# Inferring interface-trap parameters from frozen and temporal threshold variances

## Problem

A set of $N$ = 4000 nominally identical n-channel silicon fin transistors is held at $T$ = 300 K. A gate of length $L$ = 20 nm covers two sidewalls of height 46 nm and a top of width 8 nm, so the gated width is $W$ = 100 nm. The threshold voltage of each device is recorded over time. Each record is reduced to its time average $m$ and its variance $v$ about that average. The following statistics are made up for this exercise and rounded as measured data would be.

| Statistic over the devices | Symbol | Value |
|---|---|---|
| Mean of $v$ (temporal variance) | $M$ | 0.326 mV² |
| Variance of $m$ (frozen variance) | $S$ | 5.27 mV² |
| Variance of $v$ | $Q$ | 0.341 mV⁴ |

Find the trap density $D$ per area and energy, the gate capacitance per area $C_{ox}$, and the energy range $E$ of filled traps, each with its standard error.

## Premises

1. The traps form a Poisson process of constant density $D$ over the gate area and over a band reaching from $E$ below the Fermi level to $E'$ above it. Both ranges are many $kT$, where $k$ is Boltzmann's constant. The Fermi level at threshold is constant in time and the same in every device.
2. A trap is neutral when empty and carries the charge $-q$ when filled. Traps are filled independently with probability $f(x)=1/(1+e^x)$, where $x$ is the trap energy above the Fermi level in units of $kT$.
3. Each trapped charge acts as a sheet spread over the gate area and raises the threshold by $s=q/(C_{ox}WL)$. The trap-free threshold is the same in all devices and is taken as the zero of voltage.
4. The records contain no readout noise and are long enough for time averages to equal thermal averages.

We write

$$\lambda=DWL\,kT,\qquad \varepsilon=\frac{E}{kT},\qquad b=\frac{E'}{kT},$$

so that $\lambda$ is the mean number of traps per device in an energy interval $kT$.

## From the parameters to the statistics

The occupancy of a trap is 0 or 1, with mean $f$ and variance $g=f(1-f)$. Variances of independent occupancies add, so a device with traps at energies $x_i$ has

$$m=s\sum_i f(x_i),\qquad v=s^2\sum_i g(x_i).$$

For a Poisson process, Campbell's theorem gives the average over devices

$$\ln\Big\langle e^{\sum_i\phi(x_i)}\Big\rangle=\lambda\int_{-\varepsilon}^{b}\big(e^{\phi(x)}-1\big)\,dx .$$

Set $\phi=t\,sf+u\,s^2g$ and expand in $t$ and $u$. The joint cumulant of order $j$ in $m$ and order $l$ in $v$ is

$$\kappa_{jl}=\lambda s^{j+2l}I_{jl},\qquad I_{jl}=\int_{-\varepsilon}^{b}f^jg^l\,dx. \tag{1}$$

For $l\ge1$ the integrand decays exponentially on both sides, and in the wide-band limit the integral runs over the whole axis. Since $df=-g\,dx$, it becomes a beta integral:

$$I_{jl}=\int_0^1 f^{j+l-1}(1-f)^{l-1}\,df=\frac{(j+l-1)!\,(l-1)!}{(j+2l-1)!}.$$

Thus $I_{01}=1$, $I_{02}=1/6$, $I_{03}=1/30$, $I_{04}=1/140$ and $I_{21}=1/3$. For $l=0$ we start from

$$I_{10}=\varepsilon+\ln(1+e^{-\varepsilon})-\ln(1+e^{-b})\;\to\;\varepsilon .$$

The identity $f^{j+1}=f^j-f^{j-1}g$ gives $I_{j+1,0}=I_{j0}-1/j$ in the same limit, so $I_{20}=\varepsilon-1$ and $I_{40}=\varepsilon-11/6$.

The tabulated statistics estimate $M=\kappa_{01}$, $S=\kappa_{20}$ and $Q=\kappa_{02}$. The temporal and frozen variances are therefore

$$M=\lambda s^2=\frac{q^2D\,kT}{C_{ox}^2WL},\qquad S=\lambda s^2(\varepsilon-1)=\frac{q^2D\,(E-kT)}{C_{ox}^2WL}. \tag{2}$$

Their sum, $s^2\lambda\varepsilon$, is the variance across devices of a single instantaneous reading. It equals $s^2$ times the mean number $DWLE$ of filled traps, and the temporal share of it is $kT/E$.

Both variances contain $D$ and $C_{ox}$ in the combination $D/C_{ox}^2$, so they cannot separate the two. The third statistic has a different power of the step $s$:

$$Q=\frac{\lambda s^4}{6}. \tag{3}$$

## Inversion

Equations (2) and (3) have one solution with positive parameters:

$$s^2=\frac{6Q}{M},\qquad \lambda=\frac{M^2}{6Q},\qquad \varepsilon=1+\frac{S}{M}. \tag{4}$$

The data give $s$ = 2.51 mV, $\lambda$ = 0.0519 and $\varepsilon$ = 17.2. With $kT$ = 25.9 meV, the parameters are:

- $D=\lambda/(WL\,kT)$ = 1.00 × 10¹¹ cm⁻² eV⁻¹;
- $C_{ox}=q/(sWL)$ = 0.0320 F/m²;
- $E=\varepsilon kT$ = 0.444 eV.

A device holds on average 0.89 filled traps, and the temporal part is 5.8 % of the total variance. The standard deviation of $v$ across devices is $\sqrt Q/M=1/\sqrt{6\lambda}$ = 1.8 times its mean.

The inferred lower range, $\varepsilon$ = 17.2, is consistent with the wide-band premise. The upper range $E'$ does not enter equations (2) and (3), so they leave it undetermined; we assume $E'$ = 0.2 eV. Because $g<e^{-|x|}$, the band edges for this assumed $E'$ remove from $M$ a fraction smaller than $e^{-\varepsilon}+e^{-b}$ = 4.4 × 10⁻⁴. Numerical integration of equation (1) over the finite band changes $Q$ and $S$ by still smaller fractions.

## Sampling errors

The devices are independent, and we work to leading order in $1/N$. Let $\Delta m$ and $\Delta v$ be the deviations of one device from the population means. The errors $\delta M$, $\delta Q$ and $\delta S$ are then the sample means of $\Delta v$, $\Delta v^2-\kappa_{02}$ and $\Delta m^2-\kappa_{20}$.

Third central moments equal third cumulants. A fourth central moment equals the fourth cumulant plus three times the squared variance. Hence

$$N\langle\delta M^2\rangle=\kappa_{02},\qquad N\langle\delta Q^2\rangle=\kappa_{04}+2\kappa_{02}^2,\qquad N\langle\delta S^2\rangle=\kappa_{40}+2\kappa_{20}^2,$$

$$N\langle\delta M\,\delta Q\rangle=\kappa_{03},\qquad N\langle\delta M\,\delta S\rangle=\kappa_{21}.$$

For the relative errors $r_M=\delta M/M$, $r_Q=\delta Q/Q$ and $r_S=\delta S/S$, equation (1) gives

$$N\langle r_M^2\rangle=\frac1{6\lambda},\qquad N\langle r_Q^2\rangle=2+\frac{9}{35\lambda},\qquad N\langle r_S^2\rangle=2+\frac{\varepsilon-11/6}{\lambda(\varepsilon-1)^2},$$

$$N\langle r_Mr_Q\rangle=\frac1{5\lambda},\qquad N\langle r_Mr_S\rangle=\frac1{3\lambda(\varepsilon-1)}.$$

With the temperature and gate area taken as known, linearizing equation (4) yields

$$\frac{\delta D}{D}=2r_M-r_Q,\qquad \frac{\delta C_{ox}}{C_{ox}}=\frac{r_M-r_Q}{2},\qquad \frac{\delta E}{E-kT}=r_S-r_M. \tag{5}$$

Squaring and averaging gives the standard errors $\sigma_D$, $\sigma_C$ and $\sigma_E$:

$$\frac{\sigma_D^2}{D^2}=\frac1N\left(2+\frac{13}{105\lambda}\right),\qquad \frac{\sigma_C^2}{C_{ox}^2}=\frac1N\left(\frac12+\frac1{168\lambda}\right),$$

$$\frac{\sigma_E^2}{(E-kT)^2}=\frac1N\left[2+\frac1{6\lambda}+\frac{2\varepsilon-7}{6\lambda(\varepsilon-1)^2}\right].$$

At the inferred parameters the errors are 3.3 % for $D$, 1.2 % for $C_{ox}$, and 16 meV for $E$.

The errors of $M$ and $Q$ have a correlation coefficient of 0.82 and partly cancel in $D$. Treating them as independent would overstate the error of $D$ as 7.0 %. Enlarging the gate at fixed $D$ reduces the terms in $1/\lambda$ but leaves the constant terms, whereas adding devices reduces both. A standard error of 1 % in $D$ requires 4.4 × 10⁴ devices of the present size.

The relative standard errors are plotted against $\lambda$, which is proportional to the gate area at fixed $D$ and $T$, for $N$ = 4000 and $\varepsilon$ = 17.2. For large gates they level off at $\sqrt{2/N}$ = 2.2 % for $D$ and $E-kT$ and at half that value for $C_{ox}$, whose error is already near this floor at the present $\lambda$ = 0.0519. The uppermost curve treats the errors of $M$ and $Q$ as independent and overstates the error of $D$ most for small gates.

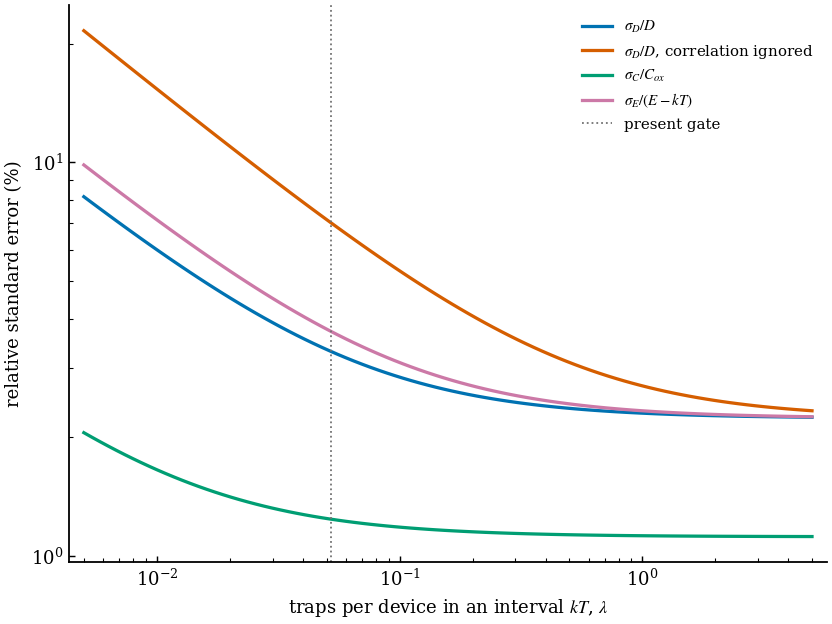

Rounding shifts each datum by at most half a unit in its last digit. By equation (5), this changes $D$ by at most 0.45 % to first order, less than its sampling error.

## Systematic errors

Suppose that premise 4 is relaxed to allow readout noise of variance $v_0$, equal in all devices and independent of the traps. It adds $v_0$ to every $v$, raising $M$ and leaving $Q$ and $S$ unchanged. The correction replaces $M$ by $M-v_0$ in equation (4). With $c=1-v_0/M$, it multiplies $D$ by $c^2$, $C_{ox}$ by $\sqrt c$, and $E-kT$ by $1/c$. For an assumed noise of 0.1 mV rms, the corrected $D$ is lower by 6.0 %, which exceeds the sampling error.

Suppose instead that premise 3 is relaxed, so that the trap-free threshold scatters between devices with variance $\sigma_0^2$, independently of the traps. This adds $\sigma_0^2$ to $S$ and leaves $M$ and $Q$ unchanged. The inferred $D$ and $C_{ox}$ are unaffected, but $E$ is overestimated by

$$\Delta E=kT\,\frac{\sigma_0^2}{M}.$$

For an assumed $\sigma_0$ = 1 mV, the bias is 79 meV, more than three standard errors. The three statistics cannot distinguish such scatter from a deeper filled band. Without an independent value of $\sigma_0$, the inferred $E$ is therefore an upper bound, to within its sampling error.